\section*{The claim}

\textbf{Student.} I have a Ti$^{3+}$ ion on an octahedral oxide site, and I want to know how its five $d$ orbitals split. You tell me to start from free rotations and a function of one angle. A rotation has an axis as well. Where did the axis go?

\textbf{Lecturer.} Conjugation removes it. First the conventions. Rotations are active and right-handed, $R(\mathbf n,\omega)$ turns vectors by $\omega$ about the unit vector $\mathbf n$, and angular momentum is measured in units of $\hbar$. In SU(2) I write
\begin{equation}
U(\mathbf n,\omega)=e^{-i\omega\,\mathbf n\cdot\sigma/2}
=\cos\frac{\omega}{2}-i\,\mathbf n\cdot\sigma\,\sin\frac{\omega}{2},
\qquad 0\le\omega\le 2\pi .
\label{eq:U}
\end{equation}
The claim has three parts. For every $S$ in SO(3),
\begin{equation}
S\,R(\mathbf n,\omega)\,S^{-1}=R(S\mathbf n,\omega),
\label{eq:conj}
\end{equation}
so a class is labelled by its angle. The trace of the spin-$j$ representation $D_j$, with $j=0,\frac12,1,\dots$, is
\begin{equation}
\chi_j(\omega)=\frac{\sin\left((j+\frac12)\omega\right)}{\sin(\omega/2)},
\label{eq:chi}
\end{equation}
with limits taken at $\omega=0$ and $2\pi$. And on SU(2)
\begin{equation}
\frac1\pi\int_0^{2\pi}\chi_j(\omega)\,\chi_k(\omega)\,\sin^2\frac{\omega}{2}\,d\omega=\delta_{jk},
\label{eq:orth}
\end{equation}
where the $\chi_j$ are complete: every class function that is square integrable with this weight is the mean-square limit of its character series.

\textbf{Student.} I will want that twice, by arguments that do not lean on each other.

\section*{First route: geometry and sine series}

\textbf{Lecturer.} Start with the rotation formula
\begin{equation}
R(\mathbf n,\omega)\mathbf v=\mathbf v\cos\omega+\mathbf n(\mathbf n\cdot\mathbf v)(1-\cos\omega)+\mathbf n\times\mathbf v\,\sin\omega .
\label{eq:rod}
\end{equation}
Replace $\mathbf v$ by $S^{-1}\mathbf v$ and apply $S$ to the result. Since $S$ preserves scalar products, $\mathbf n\cdot S^{-1}\mathbf v=S\mathbf n\cdot\mathbf v$. Since it also has determinant $1$, $S(\mathbf n\times S^{-1}\mathbf v)=S\mathbf n\times\mathbf v$. The right side becomes (\ref{eq:rod}) with $S\mathbf n$ in place of $\mathbf n$, which is (\ref{eq:conj}).

\textbf{Student.} That shows conjugate rotations share an angle. It does not yet show that equal angles make rotations conjugate.

\textbf{Lecturer.} Some rotation carries any given unit vector to any other. Choose it as $S$, and (\ref{eq:conj}) connects the two axes. Conversely, the trace $1+2\cos\omega$ takes different values at different $\omega$ in $[0,\pi]$, so different angles there belong to different classes.

\textbf{Student.} You stopped at $\pi$, but your integral runs to $2\pi$.

\textbf{Lecturer.} In SO(3) we have $R(\mathbf n,2\pi-\omega)=R(-\mathbf n,\omega)$, so angles beyond $\pi$ repeat earlier classes. In SU(2), (\ref{eq:U}) gives $U(\mathbf n,2\pi-\omega)=-U(-\mathbf n,\omega)$, and that sign matters. For $V=U(\mathbf k,\alpha)$ the Pauli algebra gives
\begin{equation}
V(\mathbf n\cdot\sigma)V^\dagger=(S\mathbf n)\cdot\sigma,\qquad S=R(\mathbf k,\alpha),
\label{eq:cover}
\end{equation}
and therefore $V\,U(\mathbf n,\omega)\,V^\dagger=U(S\mathbf n,\omega)$. Again all axes are connected. The trace $2\cos(\omega/2)$ is strictly decreasing on $[0,2\pi]$, so each $\omega$ in that interval labels one class of SU(2).

\textbf{Student.} Fine. Now the character, and please do not just quote a geometric series.

\textbf{Lecturer.} A trace does not change under conjugation, so turn the axis to $z$. The spin-$j$ multiplet has $J_z$ eigenvalues $m=-j,-j+1,\dots,j$, hence
\begin{equation}
\chi_j(\omega)=\sum_{m=-j}^{j}e^{-im\omega}.
\label{eq:weights}
\end{equation}
Multiply by $e^{i\omega/2}-e^{-i\omega/2}$. The sum becomes
\begin{equation}
\sum_{m=-j}^{j}\left(e^{-i(m-\frac12)\omega}-e^{-i(m+\frac12)\omega}\right)
=e^{i(j+\frac12)\omega}-e^{-i(j+\frac12)\omega},
\end{equation}
because the second term for $m$ cancels the first term for $m+1$. Divide by $e^{i\omega/2}-e^{-i\omega/2}=2i\sin(\omega/2)$ and (\ref{eq:chi}) follows.

\textbf{Student.} Here I object. If $\omega$ labels the classes, the natural average is flat in $\omega$. The $\sin^2(\omega/2)$ looks as if it was put in to cancel your denominators.

\textbf{Lecturer.} It comes from the size of the classes. Write $U=a_0-i\,\mathbf a\cdot\sigma$ with real $a_0,\mathbf a$. Then
\begin{equation}
\det U=a_0^2+|\mathbf a|^2=1,
\end{equation}
so SU(2) is the unit three-sphere in four dimensions. Multiplication by a fixed element $V$ of SU(2), from the left or the right, acts linearly on $(a_0,\mathbf a)$. It leaves the determinant unchanged, so it preserves length in four dimensions. A linear map that preserves length also preserves area on the sphere. Normalised area is thus an average that does not change when the group is multiplied by $V$.

\textbf{Student.} And in terms of the angle?

\textbf{Lecturer.} By (\ref{eq:U}), $a_0=\cos\psi$ and $\mathbf a=\mathbf n\sin\psi$ with $\psi=\omega/2$. At fixed $\psi$ the points form an ordinary sphere of radius $\sin\psi$, and a step $d\psi$ is perpendicular to it. The area element is
\begin{equation}
\sin^2\psi\,d\psi\,d\Omega_{\mathbf n}=\frac12\sin^2\frac{\omega}{2}\,d\omega\,d\Omega_{\mathbf n}.
\end{equation}
Integration over the axis gives $4\pi$, and integration over everything gives $2\pi^2$. For a class function $f$ the group average is therefore
\begin{equation}
\langle f\rangle=\frac{4\pi}{2\pi^2}\,\frac12\int_0^{2\pi}f(\omega)\sin^2\frac{\omega}{2}\,d\omega
=\frac1\pi\int_0^{2\pi}f(\omega)\sin^2\frac{\omega}{2}\,d\omega .
\label{eq:haar}
\end{equation}
Your flat average would also spoil orthogonality. With $\chi_0=1$ and $\chi_1=1+2\cos\omega$, the flat average of $\chi_0\chi_1$ is $1$ instead of $0$.

\textbf{Student.} So the denominators cancel because of geometry. Then the rest is a sine integral.

\textbf{Lecturer.} Yes. Put $N=2j+1$ and $M=2k+1$, both positive integers. Then
\begin{equation}
\langle\chi_j\chi_k\rangle=\frac1{2\pi}\int_0^{2\pi}\left[\cos\frac{(N-M)\omega}{2}-\cos\frac{(N+M)\omega}{2}\right]d\omega .
\end{equation}
For a nonzero integer $p$, the integral of $\cos(p\omega/2)$ is $(2/p)\sin(p\pi)=0$. The first term survives when $N=M$, and then the result is $1$. That is (\ref{eq:orth}).

\textbf{Student.} Orthonormal sets can have gaps. Why is nothing missing?

\textbf{Lecturer.} Let $f$ be a class function with $\langle|f|^2\rangle$ finite, and set $g(\omega)=f(\omega)\sin(\omega/2)$. Then $g$ is square integrable on $[0,2\pi]$. By the completeness theorem for sine series, the functions $\sin(N\omega/2)/\sqrt\pi$ with $N=1,2,3,\dots$ form an orthonormal basis there. Each $N$ belongs to one spin, $j=(N-1)/2$. Dividing the series of $g$ by $\sin(\omega/2)$ gives
\begin{equation}
f=\sum_j c_j\chi_j,\qquad c_j=\frac1\pi\int_0^{2\pi}\chi_j(\omega)f(\omega)\sin^2\frac{\omega}{2}\,d\omega,
\end{equation}
with convergence in the mean square of (\ref{eq:haar}).

\textbf{Student.} My $d$ orbitals have integer $l$. Do I need the half-integer spins at all?

\textbf{Lecturer.} Not for functions on SO(3). Those satisfy $f(2\pi-\omega)=f(\omega)$, while $\chi_j(2\pi-\omega)=(-1)^{2j}\chi_j(\omega)$. The coefficients with half-integer $j$ then vanish, and integer spins are complete. The integral can be folded to
\begin{equation}
\frac2\pi\int_0^{\pi}\chi_l(\omega)\,\chi_{l'}(\omega)\,\sin^2\frac{\omega}{2}\,d\omega=\delta_{ll'} .
\end{equation}

The character $\chi_j(\omega)$ is plotted against $\omega/\pi$ over the full SU(2) range for $j=\frac12,1,\frac32,2$. The curves with integer $j$ are mirror images of themselves about $\omega=\pi$, while those with half-integer $j$ pass through zero there and return with the opposite sign.

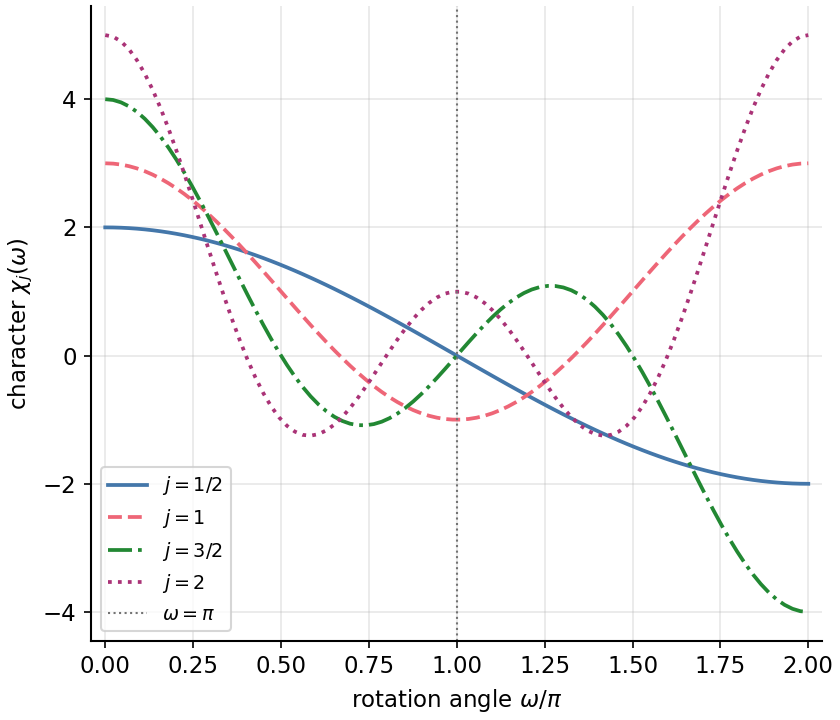

\section*{Second route: polynomials and invariant averages}

\textbf{Student.} Now without the three-sphere, without $J_z$ and without completeness of sines.

\textbf{Lecturer.} Agreed. For (\ref{eq:conj}), choose a right-handed orthonormal frame $\mathbf e_1,\mathbf e_2,\mathbf n$. In it $R(\mathbf n,\omega)$ has the matrix
\begin{equation}
\left(\begin{array}{ccc}\cos\omega&-\sin\omega&0\\ \sin\omega&\cos\omega&0\\ 0&0&1\end{array}\right).
\end{equation}
The operator $SRS^{-1}$ has the same matrix in the frame $S\mathbf e_1,S\mathbf e_2,S\mathbf n$, and that frame is again right-handed and orthonormal. So $SRS^{-1}$ is the rotation by $\omega$ about $S\mathbf n$. Any two right-handed orthonormal frames are related by some $S$, so equal angles do give conjugate rotations.

\textbf{Student.} And for SU(2)?

\textbf{Lecturer.} Use the spectral theorem. A unitary matrix of determinant $1$ is diagonalised by a unitary matrix, whose phase can be chosen to make its determinant $1$. The eigenvalues are $q^{-1}$ and $q$ with $q=e^{i\omega/2}$. Conjugation with
\begin{equation}
\left(\begin{array}{cc}0&1\\-1&0\end{array}\right)
\end{equation}
exchanges them, so $\omega$ can be placed in $[0,2\pi]$. The class is then fixed by
\begin{equation}
x=\frac12\,\mathrm{tr}\,U=\cos\frac{\omega}{2},\qquad -1\le x\le 1 .
\end{equation}

\textbf{Student.} What is a spin-$j$ representation if you may not use $J_z$?

\textbf{Lecturer.} Take the homogeneous polynomials of degree $2j$ in two variables, and let $U$ act by
\begin{equation}
(D_j(U)p)(u,v)=p\left((u,v)U\right).
\label{eq:poly}
\end{equation}
Acting with $V$ and then with $U$ gives $p((u,v)UV)$, so $D_j(U)D_j(V)=D_j(UV)$. The monomials $u^av^b$ with $a+b=2j$ form a basis of $2j+1$ elements. The diagonal matrix with entries $q^{-1},q$ multiplies $u^av^b$ by $q^{b-a}$. Collect all spins in one power series with $|s|<1$:
\begin{equation}
\sum_{N=0}^{\infty}s^N\chi_{N/2}=\sum_{a,b\ge0}(s/q)^a(sq)^b=\frac{1}{(1-s/q)(1-sq)}=\frac1{1-2xs+s^2}.
\label{eq:gen}
\end{equation}
Partial fractions give the coefficient of $s^N$ as $(q^{N+1}-q^{-N-1})/(q-q^{-1})$. At $N=2j$ this is (\ref{eq:chi}).

\textbf{Student.} Does the series give anything the closed form did not?

\textbf{Lecturer.} It gives a recursion. Multiply (\ref{eq:gen}) by $1-2xs+s^2$ and compare powers of $s$:
\begin{equation}
\chi_0=1,\qquad \chi_{1/2}=2x,\qquad \chi_{j+1/2}=2x\,\chi_j-\chi_{j-1/2}\quad\left(j\ge\frac12\right).
\label{eq:rec}
\end{equation}
By induction $\chi_j$ is a polynomial in $x$ of degree $2j$ with leading coefficient $2^{2j}$. The characters therefore span all polynomials in $x$. I will use that twice.

\textbf{Student.} You still need an average over the group, and you promised no three-sphere.

\textbf{Lecturer.} I take from Haar's theorem that the compact group SU(2) has a normalised average $\langle\cdot\rangle$ of continuous functions that is unchanged when the argument is multiplied from the left by a fixed element. I do not assume its weight. Average the representation matrix, $P_j=\langle D_j(U)\rangle$. Left invariance gives
\begin{equation}
D_j(V)P_j=\langle D_j(VU)\rangle=P_j\qquad\mbox{for every }V .
\end{equation}
Every vector in the image of $P_j$ is thus fixed by the whole group.

\textbf{Student.} And why should no such vector exist for $j>0$?

\textbf{Lecturer.} A polynomial fixed by all diagonal matrices contains just monomials with $a=b$. For half-integer $j$ there are none. For integer $j$ the candidate is $u^jv^j$. Now apply the real rotation that sends $u$ to $cu+sv$ and $v$ to $-su+cv$, where $c$ and $s$ are the cosine and sine of an angle with $cs\neq0$. The image contains $u^{2j}$ with coefficient $(-cs)^j$, which is not zero, so $u^jv^j$ is not fixed. Hence $P_j=0$ for $j>0$. The trace gives
\begin{equation}
\langle\chi_j\rangle=\delta_{j0}.
\label{eq:mean}
\end{equation}

\textbf{Student.} That is one character. Orthogonality needs products of two.

\textbf{Lecturer.} Products reduce to sums. Let $j\ge k$, and write $\chi_k=\sum_m q^{2m}$ with $m=-k,\dots,k$. Multiply by $(q-q^{-1})\chi_j=q^{2j+1}-q^{-2j-1}$, and replace $m$ by $-m$ in the second sum:
\begin{equation}
(q-q^{-1})\chi_j\chi_k=\sum_{m=-k}^{k}\left(q^{2(j+m)+1}-q^{-2(j+m)-1}\right).
\end{equation}
Each bracket is $(q-q^{-1})\chi_{j+m}$, so
\begin{equation}
\chi_j\chi_k=\sum_{l=|j-k|}^{j+k}\chi_l ,
\label{eq:cg}
\end{equation}
with $l$ rising in steps of $1$. By (\ref{eq:mean}) the average counts how often $l=0$ occurs: once if $j=k$, and never otherwise. Therefore $\langle\chi_j\chi_k\rangle=\delta_{jk}$.

\textbf{Student.} So for a $d$ electron with spin, (\ref{eq:cg}) gives $\chi_2\chi_{1/2}=\chi_{5/2}+\chi_{3/2}$?

\textbf{Lecturer.} Yes. At $\omega=0$ it counts $10=6+4$ states, and at $\omega=2\pi$ both sides change sign.

\textbf{Student.} But you have proved orthogonality for an average whose weight you do not know. The claim has a definite weight.

\textbf{Lecturer.} The characters determine it. Define the trial average
\begin{equation}
\Lambda(f)=\frac1\pi\int_0^{2\pi}f(\omega)\sin^2\frac{\omega}{2}\,d\omega .
\end{equation}
On a character it gives
\begin{equation}
\Lambda(\chi_l)=\frac1{2\pi}\int_0^{2\pi}\left[\cos l\omega-\cos(l+1)\omega\right]d\omega=\delta_{l0},
\end{equation}
since $2l$ is an integer. So $\Lambda$ and the group average agree on every $\chi_l$, and hence on every polynomial in $x$. A continuous class function is a continuous function of $x$ on $[-1,1]$, and by Weierstrass's theorem polynomials approximate it uniformly. Both averages change by at most $\epsilon$ when the function changes by at most $\epsilon$. They therefore agree on all continuous class functions, and (\ref{eq:orth}) is proved with its weight.

\textbf{Student.} And completeness?

\textbf{Lecturer.} Continuous functions of $x$ are dense in the square-integrable class functions, and polynomials in $x$ are dense in the continuous ones. Each polynomial is a finite sum of characters. An orthonormal set whose finite sums are dense is complete.

\section*{What each route assumes}

\textbf{Student.} Then let me see the bill for each.

\textbf{Lecturer.} The first route assumes:
\begin{itemize}
\item the rotation formula (\ref{eq:rod}) and the Pauli algebra;
\item the $J_z$ spectrum of a spin-$j$ multiplet, and that the multiplet carries a representation of SU(2);
\item Euclidean area on the three-sphere, from which the invariant average is constructed;
\item completeness of the sine functions on $[0,2\pi]$.
\end{itemize}
The second route assumes:
\begin{itemize}
\item the spectral theorem for unitary matrices;
\item the polynomial model (\ref{eq:poly}) as the definition of $D_j$;
\item the existence of a normalised left-invariant average, but not its form;
\item Weierstrass's theorem, and the density of continuous functions among square-integrable ones.
\end{itemize}

\textbf{Student.} Are the two versions of $D_j$ the same thing?

\textbf{Lecturer.} For the trace, yes. The monomial $u^av^b$ gets the phase $e^{-im\omega}$ with $m=(a-b)/2$, and these $m$ run from $-j$ to $j$ in unit steps, as in (\ref{eq:weights}).

\section*{The $d$ level on the octahedral site}

\textbf{Student.} Back to my ion. What do I do with $\chi_2$?

\textbf{Lecturer.} Take a one-electron model without spin-orbit coupling, with six equal neighbours at equal distances along $\pm x,\pm y,\pm z$. The site keeps $24$ proper rotations, which permute the axes with signs. The functions $yz,zx,xy$ then go into one another up to sign. The squares $x^2,y^2,z^2$ are permuted, and their two combinations with coefficients summing to zero stay among themselves. Counting what stays in place gives the traces:

\begin{center}
\begin{tabular}{lccccc}
 & $E$ & $8C_3$ & $3C_2$ & $6C_4$ & $6C_2'$\\ \hline
$\omega$ & $0$ & $2\pi/3$ & $\pi$ & $\pi/2$ & $\pi$\\
$\chi_2$ & $5$ & $-1$ & $1$ & $-1$ & $1$\\
$e_g$ & $2$ & $-1$ & $2$ & $0$ & $0$\\
$t_{2g}$ & $3$ & $0$ & $-1$ & $-1$ & $1$
\end{tabular}
\end{center}

\textbf{Student.} Caught you. $3C_2$ and $6C_2'$ both have $\omega=\pi$, yet you list two classes.

\textbf{Lecturer.} Equation (\ref{eq:conj}) needs an $S$ in the group. The axes of $3C_2$ are cube axes, and those of $6C_2'$ are face diagonals. A signed permutation of the axes cannot carry one kind to the other. In SO(3) they share a class, which is why $\chi_2$ has the same value in both columns.

\textbf{Student.} And the two sets cannot split further?

\textbf{Lecturer.} For a finite group, a complex representation with character $\chi$ is irreducible when the mean of $|\chi|^2$ is $1$. For $e_g$ this mean is $(4+8+12)/24=1$, and for $t_{2g}$ it is $(9+3+6+6)/24=1$. By Schur's lemma the site Hamiltonian is a number on each set. The label $g$ records that quadratic functions are even under inversion.

\textbf{Student.} Which one is higher, and by how much?

\textbf{Lecturer.} Characters count levels and leave the gap open, so I assume a model gap $\Delta=E(e_g)-E(t_{2g})$ of 2 eV. One Hamiltonian with this gap is
\begin{equation}
H=\frac{\Delta}{6}\left(Q-\frac15\,\mathrm{tr}\,Q\right),\qquad Q=L_x^4+L_y^4+L_z^4 .
\end{equation}
On $xy$ we have $L_z^2=4$ and $L_x^2=L_y^2=1$, so $Q=18$ on $t_{2g}$. The trace of $Q$ is $3\cdot2\,(2^4+1)=102$, which leaves $Q=24$ on $e_g$. The levels are
\begin{equation}
E(e_g)=\frac{3\Delta}{5},\qquad E(t_{2g})=-\frac{2\Delta}{5},
\end{equation}
or 1.2 eV and -0.8 eV from the mean in this model. The five states of $\chi_2$ form an upper pair and a lower triplet.